Dear colleague,

The first derivation below of the best in-plane angle for a barium titanate phase shifter is **wrong**: it drops a factor two from the off-diagonal tensor element. The mended one follows it, on the same premises.

**Premises**

I model the film as a single-domain crystal of point group $C_{4v}$, with the polar axis $z$ and the axis $x$ in the plane and $y$ along the normal. The strain is held at zero, which defines the clamped high-frequency response. Birefringence is neglected, so the undriven impermeability $\eta$, the inverse of the relative permittivity, is $1/n^2$ times the unit tensor.

The light is a plane wave travelling in the film plane, with its displacement field along $\mathbf e=(\sin t,0,\cos t)$. The uniform drive field is $E\,\mathbf e$, so both fields make the angle $t$ with the polar axis.

In contracted notation $\Delta\eta_I=\sum_k r_{Ik}E_k$, with the convention $\Delta\eta_5=\Delta\eta_{xz}=\Delta\eta_{zx}$. The symmetry leaves $r_{13}=r_{23}$, $r_{33}$ and $r_{42}=r_{51}$, so the $(x,z)$ block is

$$\Delta\eta=E\begin{pmatrix} r_{13}\cos t & r_{42}\sin t\\ r_{42}\sin t & r_{33}\cos t\end{pmatrix}.\tag{1}$$

Since $E_y=0$, the $xy$ and $yz$ elements vanish and the wave does not mix with the one polarised along $y$. Its inverse squared index changes by the component of $\Delta\eta$ along $\mathbf e$, which I call $r_{\rm eff}E$. To first order in $E$, then, $\Delta n=-\tfrac12 n^3r_{\rm eff}E$.

I assume $r_{42}$ = 700 pm/V, $r_{33}$ = 40 pm/V and $r_{13}$ = 10 pm/V. All numbers below belong to this model.

**The wrong attempt**

Take the three contracted components and weight each with its two direction cosines:

$$r_{\rm eff}^{\rm w}E=\Delta\eta_1\sin^2t+\Delta\eta_3\cos^2t+\Delta\eta_5\sin t\cos t.\quad\text{(wrong)}\tag{2}$$

Inserting (1) gives

$$r_{\rm eff}^{\rm w}=r_{33}\cos^3t+B_{\rm w}\cos t\sin^2t,\qquad B_{\rm w}=r_{13}+r_{42}.$$

The derivative with respect to $\cos t$ vanishes at $\cos^2t_{\rm w}=B_{\rm w}/[3(B_{\rm w}-r_{33})]$. The wrong answer is an angle of 53.53° and a peak coefficient of 281 pm/V.

**The symptom**

Set $r_{13}=r_{33}=0$ and $t=\pi/4$, where the answer can be read off without any projection. The matrix (1) becomes

$$\Delta\eta=\frac{r_{42}E}{\sqrt2}\begin{pmatrix}0&1\\1&0\end{pmatrix},$$

and $\mathbf e$, with $(x,z)$ components $(1,1)/\sqrt2$, is its eigenvector with eigenvalue $r_{42}E/\sqrt2$. Light polarised along a principal axis sees that eigenvalue, so $r_{\rm eff}=r_{42}/\sqrt2$. Equation (2) gives $r_{42}/(2\sqrt2)$, half as much, and so contradicts the tensor it started from.

**The faulty line**

The fault is in (2). The component along $\mathbf e$ is the double sum $\sum_{ij}e_i\,\Delta\eta_{ij}\,e_j$, which contains both $xz$ and $zx$. The contracted symbol $\Delta\eta_5$ stands for each of these two equal elements, and (2) counts it once.

**The mended derivation**

The double sum reads

$$r_{\rm eff}E=\Delta\eta_1\sin^2t+\Delta\eta_3\cos^2t+2\,\Delta\eta_5\sin t\cos t,$$

so that

$$r_{\rm eff}=r_{33}\cos^3t+B\cos t\sin^2t,\qquad B=r_{13}+2r_{42}.\tag{3}$$

This returns $r_{42}/\sqrt2$ in the eigenvector test. It is even in $t$ and changes sign under $t\to\pi-t$, so the range $0\le t\le\pi/2$ covers every magnitude. With $u=\cos t$,

$$r_{\rm eff}=Bu-(B-r_{33})u^3,\qquad \frac{dr_{\rm eff}}{du}=B-3(B-r_{33})u^2.$$

Suppose $B>\tfrac32r_{33}>0$, as holds for our parameters. The derivative then has one zero in $0<u<1$, and the second derivative, $-6(B-r_{33})u$, is negative there. The maximum is therefore at

$$\boxed{\cos^2t_*=\frac{B}{3(B-r_{33})},\qquad r_{\max}=\frac23B\cos t_*.}\tag{4}$$

**The size of the error**

Let a voltage $V$ across a gap $g$ give $E=V/g$ over a length $L$, constant during the light's transit. At vacuum wavelength $\lambda$ the phase shift has magnitude $2\pi L|\Delta n|/\lambda$, and it reaches $\pi$ when

$$V_\pi L=\frac{\lambda g}{n^3r_{\rm eff}}.$$

With assumed values $\lambda$ = 1550 nm, $g$ = 5 µm and $n$ = 2.3, the two derivations predict:

| Quantity | Wrong | Mended |
|---|---|---|
| $B_{\rm w}$ or $B$ (pm/V) | 710 | 1410 |
| Best angle (degrees) | 53.53 | 54.15 |
| Peak coefficient (pm/V) | 281 | 551 |
| $V_\pi L$ (V mm) | 2.26 | 1.16 |

The slip underestimates the peak by 48.9 % but moves the angle by just 0.61°. The reason is in (4): $r_{\max}$ carries $B$ as a factor, whereas the angle depends on it through $r_{33}/B$, which is small in both versions.

The effective coefficient from each derivation is plotted against $t$, for $r_{42}$ = 700 pm/V, $r_{33}$ = 40 pm/V and $r_{13}$ = 10 pm/V. Both curves start from $r_{33}$ along the polar axis and vanish perpendicular to it, but where the $r_{42}$ term dominates the wrong one reaches only about half the height of the mended one. Their maxima, marked at $t_{\rm w}$ and $t_*$, lie almost at the same angle, far closer together than the width of either peak.

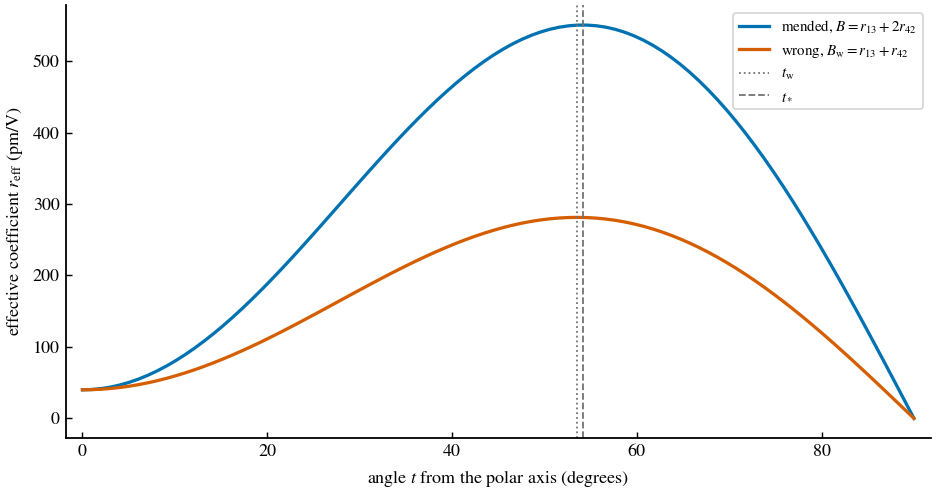

Writing $\xi=\cos t_{\rm w}/\cos t_*$, equations (3) and (4) give the true fractional loss at the wrong angle:

$$1-\frac{r_{\rm eff}(t_{\rm w})}{r_{\max}}=\frac12(\xi-1)^2(\xi+2),$$

which is 0.033 %. You therefore lose little by keeping electrodes drawn at $t_{\rm w}$, but the drive voltage must be recalculated: the wrongly predicted $V_\pi$ produces a phase shift of 1.96$\,\pi$.

Finally, the wrong formula is (3) with $r_{42}$ replaced by $r_{42}/2$. If you fit it to an angular scan that obeys (3), with $r_{42}$ free, it will match at every angle and return 1400 pm/V for a film whose coefficient is 700 pm/V.